# Spin–phonon frequency shift from exchange modulation

## Statement

Spins $\mathbf S_i$ are coupled by $H=\sum_{\text{pairs}}J_{ij}(u)\,\mathbf S_i\cdot\mathbf S_j$, each pair counted once. A uniform polar mode has displacement $u$ in every cell, reduced mass $\mu$ per cell and frequency $\omega_0$ without the modulation of exchange. The midpoint of every coupled pair is an inversion centre of the undistorted lattice. To first order in the modulation, the mode shifts by

$$\delta\omega=\frac{1}{2\mu\omega_0}\sum_{\text{pairs per cell}}J''_{ij}\,\langle\mathbf S_i\cdot\mathbf S_j\rangle ,\qquad J''_{ij}=\left.\frac{d^2J_{ij}}{du^2}\right|_{u=0}.$$

With one spin per cell, $z$ equivalent neighbours and $J''$ the average over the $z/2$ pairs of a cell,

$$\delta\omega=\lambda\,\langle\mathbf S_i\cdot\mathbf S_j\rangle,\qquad \lambda=\frac{zJ''}{4\mu\omega_0}.$$

For a two-sublattice antiferromagnet in mean-field theory without a field, $\langle\mathbf S_i\cdot\mathbf S_j\rangle=-S^2m^2$. Here $m=M(T)/M_0$ is the sublattice magnetization relative to saturation. It vanishes above the ordering temperature $T_N$.

## Question

The setting is the soft polar mode of EuTiO₃ near 5.5 K, represented by a model whose parameters are all assumed:

- a simple cubic lattice with $z$ = 6, $S$ = 3.5, $g$ = 2 and $T_N$ = 5.5 K;
- a mode with $\mu$ = 20 amu and $\omega_0/2\pi c$ = 80 cm⁻¹;
- a negative $J''$ of magnitude 0.4 meV/Å².

The reference state is at 5 K without a field. How does $\delta\omega$ respond when one condition is changed?

1. The temperature falls to 4 K.
2. A magnetic field of 2 T is applied, with the sublattices canted symmetrically about its axis.
3. The restoring constant is lowered until $\omega_0/2\pi c$ is 40 cm⁻¹.
4. The reduced mass rises to 25 amu at fixed restoring constant.

In changes 1 and 2, $\omega_0$ is held fixed. In all four, $J''$ is held fixed.

## Prediction by reasoning

In the reference state both $J''$ and the spin correlation are negative, so $\delta\omega>0$: antiferromagnetic order hardens the mode.

**Cooling.** The order grows, so the mode hardens further. Close to $T_N$, $m^2$ is proportional to $T_N-T$. This leading law predicts growth by a factor of 3.

**Field.** Canting turns neighbouring spins towards a common direction. Their correlation rises from negative to positive, so the mode softens. Once the angle between neighbours falls below 90°, $\delta\omega$ is negative.

**Softer mode.** The spins add the same amount to the restoring constant, and $\delta\omega\propto1/\omega_0$. Halving $\omega_0$ doubles the positive shift.

**Heavier mode.** The factor $1/\mu$ alone would mislead, because $\omega_0\propto\mu^{-1/2}$ changes too. Hence $\delta\omega\propto\mu^{-1/2}$: the shift decreases, while $\delta\omega/\omega_0$ stays the same.

## Proof

**Frequency shift.** Inversion about a pair's midpoint exchanges its spins and reverses $u$, so $J_{ij}(u)=J_{ij}(-u)$. Thus, to order $u^2$,

$$H(u)=H(0)+\tfrac12u^2\sum_{\text{pairs}}J''_{ij}\,\mathbf S_i\cdot\mathbf S_j .$$

The spin free energy is the minimum of $\mathrm{Tr}(\rho H)+k_BT\,\mathrm{Tr}(\rho\ln\rho)$ over density matrices $\rho$. Because this expression is stationary in $\rho$, its change to order $u^2$ comes from the explicit change of $H$:

$$F(u)-F(0)=\tfrac12u^2\sum_{\text{pairs}}J''_{ij}\langle\mathbf S_i\cdot\mathbf S_j\rangle_{u=0}.$$

Let this free energy act as the potential of the mode. Per cell,

$$\mu\omega^2=\mu\omega_0^2+\sum_{\text{pairs per cell}}J''_{ij}\langle\mathbf S_i\cdot\mathbf S_j\rangle .$$

Expanding the square root to first order gives the stated $\delta\omega$.

**Temperature.** Mean-field theory restricts $\rho$ to products of single-spin matrices, so $\langle\mathbf S_i\cdot\mathbf S_j\rangle=\mathbf s_A\cdot\mathbf s_B$, where $\mathbf s_A$ and $\mathbf s_B$ are the sublattice averages. The stationarity argument is unchanged. With nearest-neighbour exchange $J>0$ and Zeeman term $g\mu_B\mathbf B\cdot\sum_i\mathbf S_i$, a spin on sublattice A has the energy $\mathbf h_A\cdot\mathbf S$, where

$$\mathbf h_A=g\mu_B\mathbf B+zJ\mathbf s_B .$$

Its average is antiparallel to $\mathbf h_A$ and has length $S\,\mathcal B_S(S|\mathbf h_A|/k_BT)$, with the Brillouin function

$$\mathcal B_S(y)=\frac{2S+1}{2S}\coth\frac{(2S+1)y}{2S}-\frac1{2S}\coth\frac{y}{2S}.$$

At zero field $\mathbf s_B=-\mathbf s_A$ and $|\mathbf s_A|=s=Sm$. Since $\mathcal B_S(y)\approx(S+1)y/3S$ for small $y$, order sets in at $k_BT_N=zJS(S+1)/3$. Therefore

$$m=\mathcal B_S\!\left(\frac{3S}{S+1}\,\frac{T_N}{T}\,m\right).$$

The next term of the expansion is $-(S+1)(2S^2+2S+1)y^3/90S^3$. Inserting it gives, as $T\to T_N$ from below,

$$m^2\to\frac{10}{3}\,\frac{(S+1)^2}{2S^2+2S+1}\left(1-\frac{T}{T_N}\right).$$

**Field.** Let each sublattice average tilt by $\phi$ from the axis perpendicular to $\mathbf B$ towards $-\mathbf B$. The component of $\mathbf h_A$ along $\mathbf B$ is $g\mu_BB-zJs\sin\phi$, and the perpendicular component has magnitude $zJs\cos\phi$. For $\mathbf s_A$ to be antiparallel to $\mathbf h_A$,

$$\sin\phi=\frac{B}{B_{\rm sat}},\qquad B_{\rm sat}=\frac{2zJs}{g\mu_B}.$$

Then $|\mathbf h_A|=zJs$, as at zero field, so $s$ keeps its zero-field value for $B\le B_{\rm sat}$. The averages enclose the angle $180^\circ-2\phi$, hence

$$\langle\mathbf S_i\cdot\mathbf S_j\rangle=-s^2\cos2\phi=-s^2\left(1-\frac{2B^2}{B_{\rm sat}^2}\right).$$

The shift changes sign at $B=B_{\rm sat}/\sqrt2$.

## Calculation

The self-consistency equation gives $m$ = 0.423 at 5 K and $m$ = 0.692 at 4 K. At 5 K the field scale is $B_{\rm sat}$ = 2.31 T, and the shift changes sign at 1.63 T. The applied field lies between these two values.

| State | $\delta\omega/2\pi c$ (cm⁻¹) | Ratio to reference |
|---|---:|---:|
| Reference | 0.223 | 1 |
| 1. Cooling | 0.598 | 2.68 |
| 2. Field | −0.112 | −0.502 |
| 3. Softer mode | 0.447 | 2.00 |
| 4. Heavier mode | 0.200 | 0.894 |

The signs agree with the reasoning. Cooling increases the shift by less than the leading law predicts, because $m^2$ at 4 K has fallen further below its linear form than at 5 K. The field takes the mode below $\omega_0$.

$\delta\omega/2\pi c$ is plotted against the magnetic field at 5 K and 4 K, with $\omega_0/2\pi c$ = 80 cm⁻¹, $\mu$ = 20 amu and $|J''|$ = 0.4 meV/Å² held fixed. At 5 K the shift falls through zero at 1.63 T. At 4 K it starts higher and, although it also falls with field, stays positive over the whole range shown.

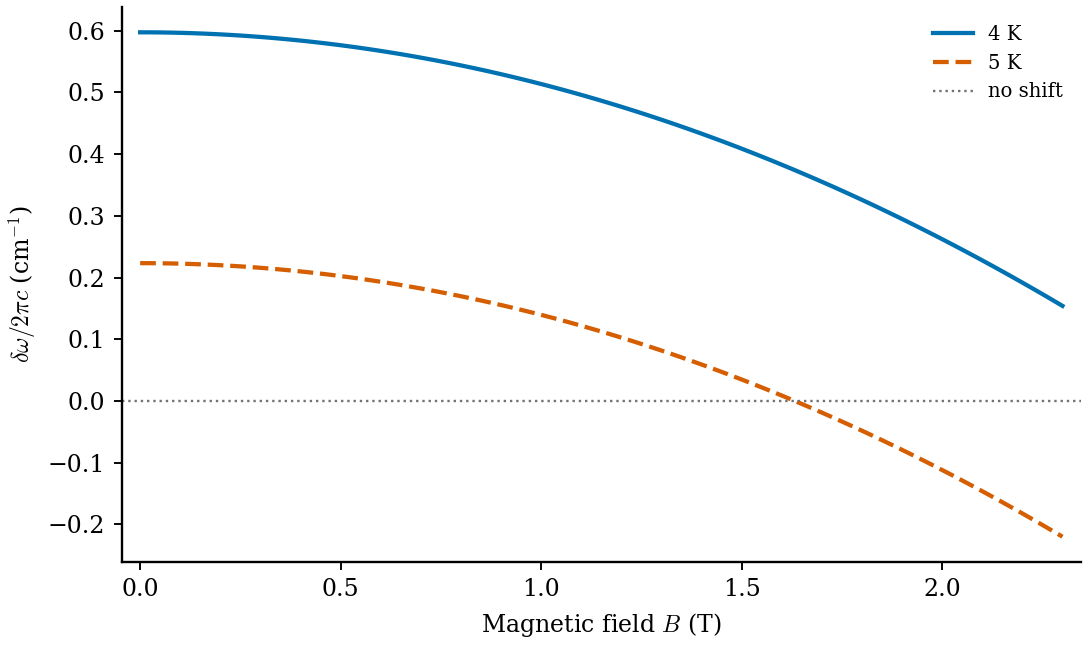

Taking the square root of the full expression for $\omega^2$ changes each tabulated shift by less than 1 %. The first-order formula therefore suffices for these five states of the model.